POSITION OF THE P-N TRANSITION IN A GROWN COMPENSATED CRYSTAL

Claim. A melt holds one donor species (d) and one acceptor species (a), with initial concentrations C_d, C_a and segregation coefficients k_d ≠ k_a. The net doping of the crystal vanishes at the solidified fraction

x* = 1 − [k_a C_a/(k_d C_d)]^(1/(k_d − k_a)),

provided this value lies between 0 and 1. Near x* the resistivity rises as 1/|x − x*|, with different prefactors on the two sides. The intrinsic density n_i sets its ceiling. A second acceptor can delay the transition, add a reverse one, or remove both.

1. Premises and conventions

(a) The melt is fully mixed. Nothing diffuses in the solid. No dopant evaporates or is added during growth.
(b) Each k is constant and independent of the other dopants. It is the ratio of the concentration in the solid to that in the melt at the interface.
(c) Solid and melt have equal density. x is the solidified fraction, 0 ≤ x < 1, and s = 1 − x is the remaining melt fraction.
(d) Each dopant has one discrete level and gives one charge. Donor levels lie many thermal energies above the Fermi level, acceptor levels many below it, so all dopants are ionised.
(e) Carriers are nondegenerate and in equilibrium: np = n_i². The mobilities μ_n and μ_p are constant.
(f) D = N_d − N_a is the net doping, positive for n-type. q is the elementary charge and V_T the thermal energy divided by q.

2. Dopant profile

Per unit initial melt volume, the melt holds the dopant amount C_L(1 − x). Freezing dx removes k C_L dx:

d[C_L(1 − x)] = −k C_L dx.

Expand the left side and collect terms:

(1 − x) dC_L = (1 − k) C_L dx.

Integrate from C_L = C at x = 0, then use N = k C_L:

C_L = C(1 − x)^(k−1),
N(x) = k C(1 − x)^(k−1).   (1)

Write A = kC for the concentration at the seed end, x = 0.

3. Transition with two dopants

From (1), the ratio of acceptors to donors is

N_a/N_d = (A_a/A_d) s^(k_a − k_d).   (2)

Set it to 1:

s*^(k_d − k_a) = A_a/A_d,
x* = 1 − (A_a/A_d)^(1/(k_d − k_a)).   (3)

The ratio (2) is monotonic in x, so there is at most one transition. Two cases give one inside the crystal:

• k_a > k_d: the ratio falls from A_a/A_d towards 0. A transition exists if A_a > A_d, and it runs from p to n.
• k_a < k_d: the ratio grows without bound. A transition exists if A_a < A_d, and it runs from n to p.

4. Slope of the net doping

Differentiate (1):

dN/dx = (1 − k)N/(1 − x).

Sum over all donors and subtract the sum over all acceptors. At a transition the terms without k cancel, because D = 0. What remains is

D′ = [Σ_a k_a N_a − Σ_d k_d N_d]/(1 − x*).   (4)

For two dopants with common concentration N* at x*, this is

D′ = (k_a − k_d)N*/(1 − x*).   (5)

It is nonzero, so D ≈ D′(x − x*) to first order.

5. Resistivity near the transition

Take local neutrality first: n − p = D. With np = n_i²,

n = D/2 + √(D²/4 + n_i²),   p = n_i²/n.

For D ≫ n_i this expands to n ≈ D + n_i²/D and p ≈ n_i²/D. The conductivity is then

σ = q(μ_n n + μ_p p) ≈ qμ_n D[1 + (1 + μ_p/μ_n)(n_i/D)²].   (6)

On the p side, replace D by |D| and exchange the mobilities. The leading term gives

ρ ≈ 1/(qμ|D′||x − x*|),   (7)

with μ = μ_n on the n side and μ = μ_p on the p side. At equal distances the two resistivities differ by the factor μ_n/μ_p.

6. Space charge

Neutrality has to be checked, since D varies with position. Let the crystal have constant cross section and length L, so position is z = Lx. Put y = z − Lx* and g = D′/L, hence D ≈ gy. Take g > 0, so the n side is y > 0.

Let φ be the potential, zero where n = n_i, so n = n_i exp(φ/V_T). On the n side the neutral solution n = gy gives

φ = V_T ln(gy/n_i),   φ″ = −V_T/y².

Poisson's equation is εφ″ = −q(D + p − n). With p neglected against n,

n − D = εφ″/q = −εV_T/(qy²).

Divide by D = gy:

(n − D)/D = −(ℓ/y)³,   ℓ = [εV_T/(q|g|)]^(1/3).   (8)

The p side gives the same relative correction to p, with |y|. Law (7) therefore requires |y| ≫ ℓ from (8) and |y| ≫ n_i/|g| from (6). On approach to the transition, the condition with the larger length fails first.

7. Ceiling of the resistivity

The ceiling needs np = n_i² but not neutrality. For positive numbers the arithmetic mean is at least the geometric mean, so

μ_n n + μ_p p ≥ 2√(μ_n μ_p np) = 2n_i√(μ_n μ_p).

Equality holds at μ_n n = μ_p p, that is at n = n_i√(μ_p/μ_n). Let the crystal be extrinsic on both sides of the transition. Then n passes continuously from n ≪ n_i to n ≫ n_i and takes this value on the way. Hence

ρ_max = 1/[2qn_i√(μ_n μ_p)].   (9)

For μ_n > μ_p the peak has n < n_i < p.

8. Boron, phosphorus and added gallium

Let B and Ga be the acceptors and P the donor, with k_B > k_P > k_Ga. Define

α = k_B − k_P > 0,   β = k_P − k_Ga > 0,   u = −ln s.

Divide D = 0 by s^(k_P − 1):

h(u) ≡ A_B e^(−αu) + A_Ga e^(βu) = A_P.   (10)

The crystal is p-type where h > A_P and n-type where h < A_P. Assume A_B > A_P. Without Ga, equation (3) then gives one p-to-n transition at some u₀.

Delay. For u ≤ u₀ the boron term alone is at least A_P. The gallium term is positive, so h > A_P there. Any remaining transition lies beyond u₀.

Number. h is a sum of two convex exponentials, hence strictly convex, and (10) has at most two roots.

Threshold. The two roots merge when h = A_P and h′ = 0 hold together:

A_B s^α + A_Ga s^(−β) = A_P,
αA_B s^α = βA_Ga s^(−β).

Solve these for the two terms:

A_B s^α = βA_P/(α + β),
A_Ga s^(−β) = αA_P/(α + β).

The first fixes the melt fraction s_c at merging, the second the gallium concentration:

s_c = [βA_P/((α + β)A_B)]^(1/α),
C_Ga,c = αA_P s_c^β/[(α + β)k_Ga].   (11)

Since A_P < A_B, s_c < 1 and the merging point lies inside the crystal. The minimum of h rises with A_Ga. This leaves two cases:

• C_Ga > C_Ga,c: h stays above A_P and the whole crystal is p-type.
• 0 < C_Ga < C_Ga,c: the minimum lies below A_P. Its position, s = [βA_Ga/(αA_B)]^(1/(α+β)), is smaller than s_c and so inside the crystal. Because h(0) > A_P and h grows without bound as u → ∞, there are two transitions, first p to n, then n to p.

9. Numerical illustration: silicon with B, P and Ga

Segregation. k_Ga = 0.008 is given; k_B = 0.8 and k_P = 0.35 are assumed. The initial melt concentrations are C_B = 10¹⁶ cm⁻³, C_P = 1.3 × 10¹⁶ cm⁻³ and C_Ga = 8 × 10¹⁶ cm⁻³. The crystal is 1 m long.

Seed end. A_B = 8.00 × 10¹⁵ cm⁻³, A_P = 4.55 × 10¹⁵ cm⁻³ and A_Ga = 6.40 × 10¹⁴ cm⁻³. Thus A_B > A_P, as section 8 requires.

Without Ga. Equation (3) places the p-to-n transition at x* = 0.715.

With Ga. The threshold (11) is C_Ga,c = 1.11 × 10¹⁷ cm⁻³, above the chosen C_Ga, so two transitions remain. The roots of (10) are

x₁ = 0.861 (p to n),
x₂ = 0.994 (n to p).

The n-type section is 13.4 cm long.

The curve for the chosen gallium concentration lies below 1 only between u = 1.97 and u = 5.19, which is the n-type section. Plotted is h/A_P from (10) against u = −ln(1 − x) for four gallium concentrations, with the initial boron and phosphorus concentrations and all segregation coefficients held at the values above; the crystal is p-type where a curve lies above 1 and n-type where it lies below. Without gallium the curve crosses 1 once, at the threshold C_Ga,c it only touches 1, and for the highest concentration it stays above.

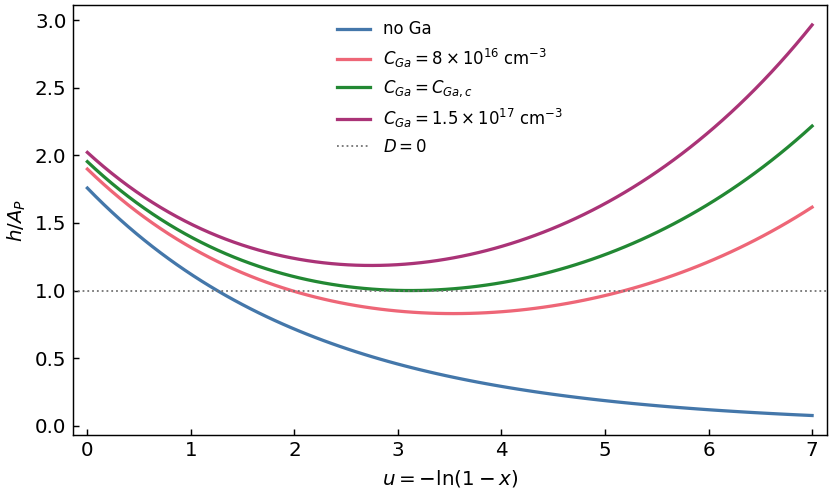

Carriers. The temperature is 300 K and the band gap 1.12 eV (compiled value, Wing 2021). The effective densities of states are assumed: N_c = 3 × 10¹⁹ cm⁻³ and N_v = 2 × 10¹⁹ cm⁻³. With E_g the gap, they give

n_i = √(N_c N_v) exp[−E_g/(2qV_T)] = 9.58 × 10⁹ cm⁻³.

The mobilities are assumed as well: μ_n = 1000 cm²/(V s) and μ_p = 400 cm²/(V s).

Lengths at x₁. Equation (4) gives g = D′/L = 2.73 × 10¹⁴ cm⁻⁴. With ε = 11.7 ε₀ (compiled value, Ioffe Institute), where ε₀ is the vacuum permittivity,

ℓ = 8.50 µm,   n_i/g = 0.352 µm.

Here ℓ is the larger length, so on approach to x₁ the space-charge condition |y| ≫ ℓ fails first.

Resistivity. At a distance of 0.1 mm from the transition, the relative space-charge correction (ℓ/|y|)³ is 6.1 × 10⁻⁴. Equation (7) gives

n side: ρ = 2290 Ω cm,
p side: ρ = 5730 Ω cm.

The ceiling (9) is ρ_max = 5.15 × 10⁵ Ω cm. These results belong to the model with the assumed segregation coefficients, densities of states and mobilities.